# Composition and relaxation of a SiGe layer on Ge(001) from two lattice parameters

## Premises

A uniform $\mathrm{Si}_{1-x}\mathrm{Ge}_x$ layer with $0\le x<1$ lies on an unstrained Ge(001) substrate of lattice parameter $a_{\mathrm{Ge}}$. The layer has the lattice parameter $a_\parallel$ along both [100] and [010], and $a_\perp$ along the surface normal $z$. It is a linearly elastic cubic solid with stiffness constants $C_{11}>C_{12}>0$, it carries no shear, and its top surface is free of traction. All lattice parameters refer to one temperature.

Strains are measured from $a_0$, the lattice parameter of the same alloy without stress, and tension counts as positive. The dependence of $a_0$ on composition is taken to be

$$a_0(x)=(1-x)\,a_{\mathrm{Si}}+x\,a_{\mathrm{Ge}}-b\,x(1-x). \tag{1}$$

The difference $\Delta=a_{\mathrm{Ge}}-a_{\mathrm{Si}}$ is positive, and the bowing parameter $b$ satisfies $|b|<\Delta$. A positive $b$ puts $a_0$ below the straight line of Vegard's law, which is the case $b=0$.

The degree of relaxation is defined by

$$R=\frac{a_{\mathrm{Ge}}-a_\parallel}{D},\qquad D=a_{\mathrm{Ge}}-a_0 . \tag{2}$$

A coherent layer, with $a_\parallel=a_{\mathrm{Ge}}$, has $R=0$. A stress-free layer, with $a_\parallel=a_0$, has $R=1$.

## Statement

**Unstrained parameter.** With the layer's elastic ratio $k=2C_{12}/C_{11}$,

$$a_0=\frac{a_\perp+k\,a_\parallel}{1+k}. \tag{3}$$

For a given $k$, equations (2) and (3) fix $R$ without reference to $b$.

**Composition.** If $a_{\mathrm{Si}}\le a_0<a_{\mathrm{Ge}}$, one composition in the allowed range satisfies (1). With $w=a_0-a_{\mathrm{Si}}$ it is

$$x=\frac{2w}{\Delta-b+\sqrt{(\Delta-b)^2+4bw}}. \tag{4}$$

**Error of Vegard's law.** The linear estimate $x_V=w/\Delta$ differs from the true composition $x$ by

$$x-x_V=\frac{b\,x(1-x)}{\Delta}. \tag{5}$$

For $b>0$ and $0<x<1$ the estimate is too low, by at most $b/(4\Delta)$.

**Propagation of errors.** Let $a_{\mathrm{Si}}$ and $a_{\mathrm{Ge}}$ be held fixed, and write $s=\Delta-b(1-2x)$. To first order, errors in $a_\perp$, $a_\parallel$, $k$ and $b$ change the results by

$$\delta x=\frac{\delta a_\perp+k\,\delta a_\parallel+(a_\parallel-a_0)\,\delta k}{(1+k)\,s}+\frac{x(1-x)}{s}\,\delta b, \tag{6}$$

$$\delta R=\frac{R\,\delta a_\perp-(1+k-kR)\,\delta a_\parallel+R\,(a_\parallel-a_0)\,\delta k}{(1+k)\,D}. \tag{7}$$

## Proof

**Elasticity.** The strains are $\varepsilon_\parallel=(a_\parallel-a_0)/a_0$ along the two in-plane axes and $\varepsilon_\perp=(a_\perp-a_0)/a_0$ along $z$. The normal stress vanishes at the free surface and, the layer being uniform, throughout it. Hooke's law for a cubic solid then gives

$$\sigma_{zz}=C_{11}\varepsilon_\perp+2C_{12}\varepsilon_\parallel=0,$$

so that $\varepsilon_\perp=-k\varepsilon_\parallel$. Multiplication by $a_0$ yields $a_\perp-a_0=-k(a_\parallel-a_0)$, and solving for $a_0$ gives (3). The substrate has not entered this step, so (3) holds at any degree of relaxation.

**Inversion.** The slope of (1) is $da_0/dx=s$. For $0\le x\le1$ it obeys $s\ge\Delta-|b|>0$. Hence $a_0$ rises monotonically from $a_{\mathrm{Si}}$ to $a_{\mathrm{Ge}}$, the solution is unique, and $D>0$ for $x<1$. Equation (1) can be written as

$$w=x\,(\Delta-b+bx),$$

from which

$$(\Delta-b)^2+4bw=(\Delta-b+2bx)^2=s^2 .$$

Since $s>0$, the denominator of (4) equals $2(\Delta-b+bx)$, and the quotient is $x$.

**Vegard's law.** Dividing $w=x\Delta-b\,x(1-x)$ by $\Delta$ gives (5). The product $x(1-x)$ has its maximum $1/4$ at $x=1/2$, which gives the bound.

**Errors.** The differential of $(1+k)\,a_0=a_\perp+k\,a_\parallel$ is

$$(1+k)\,\delta a_0=\delta a_\perp+k\,\delta a_\parallel+(a_\parallel-a_0)\,\delta k . \tag{8}$$

The differentials of (1) and of $RD=a_{\mathrm{Ge}}-a_\parallel$ are

$$\delta a_0=s\,\delta x-x(1-x)\,\delta b,\qquad D\,\delta R=R\,\delta a_0-\delta a_\parallel .$$

Inserting $\delta a_0$ from (8) in these two relations gives (6) and (7).

Let the four errors be independent, with zero means and standard uncertainties $u_j$. Denote by $X_j$ and $Y_j$ the signed changes of $x$ and $R$ that (6) and (7) give when input $j$ alone is raised by $u_j$. In the averages of $\delta x^2$, $\delta R^2$ and $\delta x\,\delta R$, products of different errors drop out. The standard uncertainties of the results and their correlation coefficient are therefore

$$u_x^2=\sum_j X_j^2,\qquad u_R^2=\sum_j Y_j^2,\qquad \rho=\frac{\sum_j X_jY_j}{u_x\,u_R}. \tag{9}$$

## Inverse problem

### Data and model

The following readings, made up for this exercise and rounded as diffraction data are, describe a layer on Ge(001) whose composition and relaxation are to be found.

| Reading | Value (Å) | Standard uncertainty (Å) |
|---|---|---|
| $a_\perp$ | 5.5640 | 0.0003 |
| $a_\parallel$ | 5.641 | 0.001 |

The model alloy has the assumed parameters $a_{\mathrm{Si}}$ = 5.43 Å, $a_{\mathrm{Ge}}$ = 5.66 Å and $b$ = 0.03 Å, with an assumed standard uncertainty of 0.005 Å in $b$.

The compiled stiffness constants of Ge, $C_{11}$ = 129 GPa and $C_{12}$ = 48 GPa (Råsander 2015), give $k$ = 0.744. The layer is assumed to share this ratio, with an assumed standard uncertainty of 0.03 for the difference between the alloy and Ge. All results below belong to this model.

### Solution

Equation (3) gives $a_0$ = 5.5969 Å, so that $D$ = 0.0631 Å. The layer is stretched in the plane by $\varepsilon_\parallel$ = 0.789 % and has the normal strain $\varepsilon_\perp$ = −0.587 %. Equations (4) and (2) give $x$ = 0.7499 and $R$ = 0.301. The slope at this composition is $s$ = 0.245 Å.

Equations (6) and (7) yield the error budget:

| Input raised by $u_j$ | $X_j$ (change of $x$) | $Y_j$ (change of $R$) |
|---|---|---|
| $a_\perp$ | 7.02 × 10⁻⁴ | 8.20 × 10⁻⁴ |
| $a_\parallel$ | 0.00174 | −0.0138 |
| $k$ | 0.00310 | 0.00362 |
| $b$ | 0.00383 | 0 |

By (9) the inferred parameters are

**$x$ = 0.750 ± 0.005 and $R$ = 0.301 ± 0.014,**

with $\rho$ = -0.16. The layer is partly relaxed $\mathrm{Si}_{0.25}\mathrm{Ge}_{0.75}$.

The in-plane reading makes the largest contribution to $u_R$, and the bowing parameter makes the largest contribution to $u_x$. With error-free readings, $k$ and $b$ would still leave $u_x$ = 0.0049. With error-free $k$ and $b$, the readings would leave $u_x$ = 0.0019 and $\rho$ = -0.90. This correlation is negative because an overestimate of $a_\parallel$ raises the inferred $x$ and lowers the inferred $R$.

### Consequences

**Omitting the bowing.** Vegard's law applied to the same $a_0$ gives $x_V$ = 0.725. This is too low by 0.024, as (5) requires, or by 4.6 times $u_x$. The value of $R$ is unchanged. The two readings cannot reveal this error: for every $b$ with $|b|<\Delta$, equation (4) supplies a composition that reproduces both of them.

**Omitting the in-plane reading.** Treating the layer as coherent replaces $a_\parallel$ by $a_{\mathrm{Ge}}$ in (3). By (2) this raises the inferred $a_0$ by $kRD/(1+k)$, here 0.0081 Å. Equation (4) then returns the composition 0.783, which is too high by 0.033.

The inferred composition rises almost linearly with the value used for $a_\parallel$, from 0.750 at the reading to 0.783 for a layer taken as coherent. The figure shows this dependence at fixed $a_\perp$ = 5.5640 Å and $k$ = 0.744, from (4) with $b$ = 0.03 Å and from Vegard's law. The Vegard curve lies lower at every degree of relaxation, so the two omissions shift the result in opposite directions.

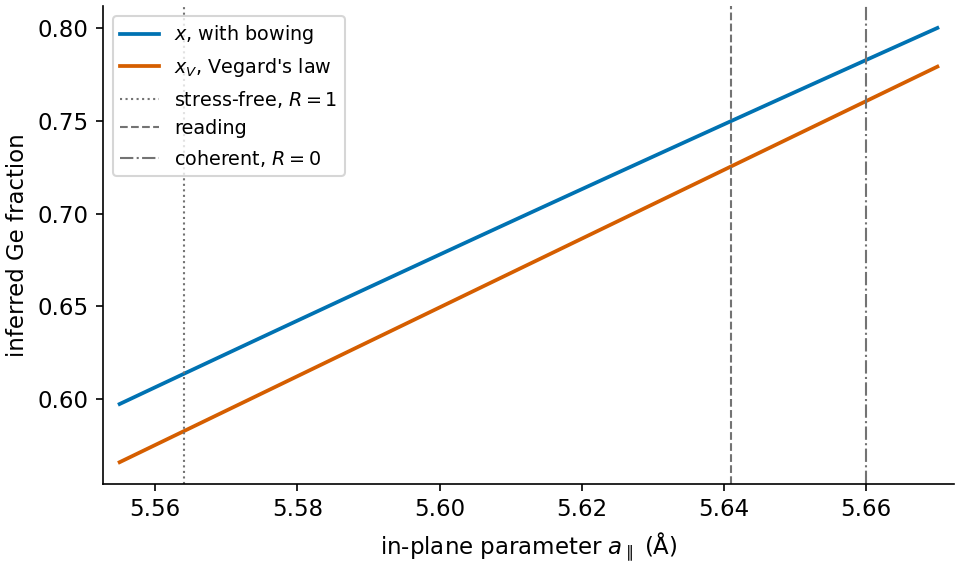

